RESIDUAL BOND LINE OF A YIELD-STRESS PASTE UNDER CONSTANT FORCE: LIMITS AND SCALING

Problem

A model nanosilica paste of yield stress τ_y = 10 Pa lies as a centred disc between a substrate and a square die of side 2a = 2 mm. The die is pressed down with a constant force F = 0.5 N. The assumed parameters of the model are the paste volume V = 0.0001 mm³, the initial gap h_0 = 1000 nm and the plastic viscosity μ = 1 Pa·s. Find the residual gap, the limiting regimes with their leading corrections, and the crossovers between them.

Premises

P1. Die and substrate are rigid, flat and parallel, a distance h apart, and the paste does not slip on them.

P2. The paste is an incompressible Bingham continuum. Under a shear stress τ it does not shear where |τ| ≤ τ_y, and elsewhere it shears at the rate (|τ| − τ_y)/μ.

P3. The gap is thin compared with the disc radius R, and the lubrication approximation is used: the pressure is uniform across the gap, and the shear stress on planes parallel to the plates decides yielding. Inertia and gravity are omitted.

P4. The pressure p is measured from ambient and is zero at the rim. Part 5 replaces this premise.

P5. The disc stays under the die, R ≤ a, so that V = πR²h. Part 3 finds where this ends and treats the range beyond.

1. Dimensional analysis

Take force, length and time as base dimensions. Let t be the time and σ = γ cos θ, where γ is the surface tension of the paste and θ its contact angle on both plates. The nine quantities h, h_0, V, a, F, τ_y, σ, μ and t form six independent groups:

h/V^(1/3), h_0/V^(1/3), V/a³, Π = F/(τ_y V^(2/3)), σ/(τ_y V^(1/3)), τ_y t/μ.

The final state does not depend on t, and μ is the one remaining quantity that contains the dimension of time. The viscosity therefore drops out of the residual gap h_min. If the paste has moved, has not met the die edge and feels no rim pressure, the force balance at rest contains neither h_0 nor a nor σ, and

h_min = V^(1/3) Φ(Π). (1)

Dimensions leave the function Φ open. The thin-gap balance fixes its exponent: a wall stress τ_y acting over a length R supports a pressure of order τ_y R/h, so F scales as τ_y R³/h. With R² proportional to V/h this becomes τ_y V^(3/2)/h^(5/2), and Φ is proportional to Π^(−2/5).

2. The residual gap

Let r be the radius, z the height above the midplane and G = −dp/dr. Radial equilibrium gives a shear stress of magnitude G|z|, which is largest at the walls, τ_w = Gh/2. A die descending at speed U displaces the volume πr²U per unit time through the circle of radius r. The flux per unit circumference is thus q = Ur/2, and the paste at the walls must be yielding at every r > 0.

As U tends to zero, τ_w falls to τ_y at every radius. Then G = 2τ_y/h, and P4 gives the conical pressure p = 2τ_y(R − r)/h. Its integral over the disc is the greatest load that the gap can carry at rest:

F_y(h) = 2πτ_y R³/(3h) = 2τ_y V^(3/2)/(3√π h^(5/2)). (2)

This load rises as the gap closes. Setting F_y = F gives the residual gap and the final radius:

h_min = [2τ_y V^(3/2)/(3√π F)]^(2/5), R_m = [3FV/(2π²τ_y)]^(1/5). (3)

For the setting, Π = 2.32 × 10⁷, h_min = 35.5 nm and R_m = 0.947 mm. The mean pressure F/(πR_m²) is 1.78 × 10⁵ Pa, and the pressure at the centre is three times as large.

3. Small and large force, yield stress and volume

Small force or large yield stress. The aspect ratio that follows from (3) is

h_min/R_m = π^(1/5) [2/(3Π)]^(3/5). (4)

It equals one at Π = (2/3)π^(1/3), which here means a force of 2.10 × 10⁻⁸ N. Premise P3 thus requires Π ≫ 1. In the setting the ratio falls from 0.00560 at the start to 3.75 × 10⁻⁵ at the end, so the gap is thin throughout.

The initial gap sets a threshold F_0 = F_y(h_0) = 1.19 × 10⁻⁴ N, below which the die stays at h_0. Just above it,

h_min = h_0 (F/F_0)^(−2/5) = h_0 [1 − (2/5)(F/F_0 − 1) + …].

At the given force, the same threshold is met when the yield stress is raised to 4.20 × 10⁴ Pa.

Small volume. By (3) and (4), the residual gap falls as V^(3/5) and its aspect ratio as V^(2/5), so a smaller volume does not violate P3 in the final state. A rigid filler sphere of diameter d lying in the gap, however, imposes h ≥ d, and the continuum premise P2 presupposes h ≫ d. Equation (3) reaches d at the volume V(d/h_min)^(5/3). For an assumed d = 10 nm this volume is 1.21 × 10⁻⁵ mm³, and the setting has h_min/d = 3.55. All gaps quoted here are those of the continuum model.

Large force, large volume or small yield stress. Each of these carries the rim towards the die edge, and one group measures all three:

Λ = (R_m/a)⁵ = 3FV/(2π²τ_y a⁵), h_min = h_c Λ^(3/5), h_c = 2πτ_y a³/(3F). (5)

Premise P5 is the condition Λ ≤ 1. Close to this crossover, h_min = h_c [1 − (3/5)(1 − Λ) + …]. The setting has Λ = 0.760 and h_c = 41.9 nm, so the disc stays under the die. With one parameter changed at a time, it touches the edge at F = 0.658 N, at V = 1.32 × 10⁻⁴ mm³ or at τ_y = 7.60 Pa.

For Λ > 1, take the expelled paste to exert no pressure. At rest |∇p| ≤ 2τ_y/h, and p vanishes on the boundary of the wetted region under the die. Hence p ≤ 2τ_y ℓ/h, where ℓ is the distance to the nearest boundary point, and the greatest load is (2τ_y/h)∫ℓ dA.

For the inscribed disc this integral is the volume of a cone, πa³/3. For the whole square it is the volume of a pyramid, 4a³/3. The wetted region lies between these two, and ℓ cannot decrease when the region grows. The residual gap h_res therefore obeys

h_c ≤ h_res ≤ (4/π)h_c = 8τ_y a³/(3F). (6)

The upper value belongs to a fully covered die and is 53.3 nm. Both bounds are independent of V and proportional to τ_y/F. Beyond Λ = 1, additional paste can thus raise the residual gap by at most the factor 4/π.

4. Short and long times

Define w = τ_w/τ_y ≥ 1. The paste shears in the layers h/(2w) < |z| < h/2, at the rate (G|z| − τ_y)/μ. An integration by parts with no slip at the walls gives the flux as twice the integral of z times this rate over the upper layer:

q = τ_y h² g(w)/(6μ), g(w) = w − 3/2 + 1/(2w²).

Equating this to Ur/2 and writing x = r/R gives

g(w) = Sx, S = 3μUR/(τ_y h²). (7)

The force is π∫G r² dr, taken from 0 to R. Divide it by (2) and put y = h/h_min:

f ≡ F/F_y = y^(5/2) = 3∫₀¹ w x² dx. (8)

Since U = −h_min dy/dt and R = R_m y^(−1/2), the definition of S becomes

dy/dt = −S y^(5/2)/t_0, t_0 = 3μR_m/(τ_y h_min). (9)

Here t_0 = 7990 s. The time t(y) is t_0 times the integral of 1/(S y^(5/2)) from y to infinity, and the time elapsed since the start is t(y) − t(h_0/h_min). To evaluate the integral, let W be the value of w at the rim. Then S = g(W), and (8), integrated by parts, reads f = W − S⁻³∫g(w)³ dw, with w running from 1 to W.

Short times, S ≫ 1. Equation (7) reads w = Sx + 3/2 − 1/(2w²). Because w > Sx, the last term contributes less than 3/(2S²) in magnitude to (8). Therefore

f = 3S/4 + 3/2 + O(S⁻²).

Inserting S = (4/3)(y^(5/2) − 3/2) into (9), expanding in y^(−5/2) and integrating gives

t = (3t_0/16) y⁻⁴ [1 + (12/13) y^(−5/2) + …]. (10)

The leading term equals 3μV²/(8πFh⁴). It contains no yield stress and is the Newtonian squeeze law at constant volume. It would reach h_min at

t_x = 3t_0/16 = 1500 s,

which defines the crossover from viscous to yield-controlled behaviour. With y_N = (t_x/t)^(1/4), the inverse of (10) is y = y_N [1 + (3/13) y_N^(−5/2) + …].

Long times, S ≪ 1. Put w = 1 + δ, so that g = 3δ²/2 − 2δ³ + …. With s = (2S/3)^(1/2), equation (7) gives δ = s√x + (2/3)s²x + …, and (8) gives

f = 1 + (6/7)s + s²/2 + ….

For y = 1 + ε the same quantity is f = 1 + (5/2)ε + (15/8)ε² + …. Matching the two series yields s = (35/12)ε[1 − (137/144)ε + …]. Equation (9) becomes

dε/dt = −(3/2)(35/12)² (ε²/t_0)[1 + (43/72)ε + …],

and its integral is

t = (2/3)(12/35)² t_0 [1/ε + (43/72) ln ε + constant + …]. (11)

The excess gap decays as 1/t. The residual gap is therefore a limit that the die approaches without reaching it in a finite time.

The table compares the numerical integral of (9) with the two terms of (10) and with the leading term of (11).

y | h (nm) | t from (9) (s) | t from (10) (s) | t from (11) (s)
10 | 355 | 0.150 | 0.150 | 69.6
2 | 71.1 | 112 | 109 | 626
1.2 | 42.6 | 1940 | 1150 | 3130
1.05 | 37.3 | 1.08 × 10⁴ | 2240 | 1.25 × 10⁴

The initial gap corresponds to t = 0.00239 s. After an assumed placement time of 1 s, the inverse of (10) gives h = 221 nm, or 6.23 times h_min. The yield stress contributes 0.24 % of this gap, so at that time the bond line of the model is set by viscosity.

The time needed to reach a gap keeps growing as that gap nears h_min and approaches the 1/ε law of (11), whereas the two terms of (10), accurate at wide gaps, level off. The figure shows both approximations and the numerical integral of (9) against the excess gap ε = h/h_min − 1, for τ_y = 10 Pa, F = 0.5 N, V = 0.0001 mm³ and μ = 1 Pa·s. The numerical curve passes from one limit to the other at times of the order of t_x = 1500 s.

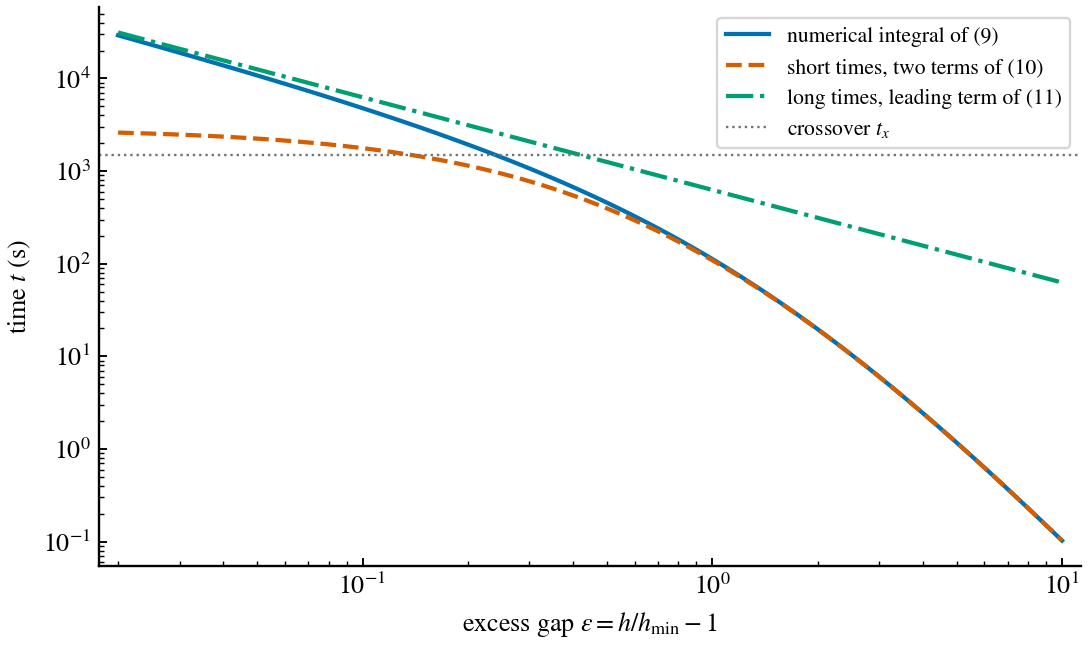

5. Weak and strong capillarity

Replace P4 by the Laplace pressure of a meniscus, keeping its curvature across the gap and omitting the in-plane curvature and the line force at the rim. The rim pressure is then −2σ/h, a suction for a wetting paste (σ > 0). It shifts the whole pressure cone by a constant, and the balance at rest becomes

F + 2σV/h² = F_y(h).

With y = h/h_min, where h_min keeps its meaning from (3), this is

y² + K = y^(−1/2), K = 2σV/(F h_min²) = 3σ/(τ_y R_m). (12)

The left side rises with y and the right side falls, so there is one positive root for each K.

For |K| ≪ 1, linearising about y = 1 gives y = 1 − (2/5)K + …. Equation (3) thus requires |σ| ≪ τ_y R_m/3.

For K ≫ 1, write (12) as y = K⁻²(1 − y^(5/2))² and iterate once:

y = K⁻²(1 − 2/K⁵ + …).

In leading order h = τ_y²V/(9πσ²) and R = 3σ/τ_y. Suction then balances the yield stress, and the applied force drops out. This regime fits under the die if 3σ/τ_y < a.

For K ≪ −1, write y² = |K| + y^(−1/2) and iterate once:

y = |K|^(1/2) [1 + (1/2)|K|^(−5/4) + …].

In leading order h = (2|σ|V/F)^(1/2). The meniscus then carries the load, and the yield stress drops out.

Both leading terms meet y = 1 at |K| = 1. In the setting this crossover lies at |σ| = 0.00316 N/m. An assumed |σ| = 0.015 N/m gives |K| = 4.75, beyond the crossover.

For the non-wetting sign, the root of (12) is y = 2.33, a gap of 82.6 nm, while the two-term expansion gives y = 2.34. For the wetting sign, (12) implies √y < 1/K. The radius would then exceed 3σ/τ_y = 4.50 mm, which is larger than a, so the paste reaches the die edge.

The greatest σ that keeps the disc under the die follows from (12) at y = (R_m/a)². It corresponds to K = a/R_m − (R_m/a)⁴ and is σ = 8.00 × 10⁻⁴ N/m.

6. Collected scaling

Each quantity below is a product of powers of the parameters, with the listed exponents.

Quantity | τ_y | V | F | μ
Residual gap h_min | 2/5 | 3/5 | −2/5 | 0
Final radius R_m | −1/5 | 1/5 | 1/5 | 0
Crossover time t_x | −8/5 | −2/5 | 3/5 | 1
Capillary group K | −4/5 | −1/5 | −1/5 | 0
Gap under a fully covered die | 1 | 0 | −1 | 0

Under P1 to P3, equation (3) gives the bond line when F > F_0, Λ ≤ 1, |K| ≪ 1 and t ≫ t_x. For the model paste with zero rim pressure, the force window runs from 1.19 × 10⁻⁴ N to 0.658 N. The given force of 0.5 N lies inside it and leaves a residual bond line of 35.5 nm.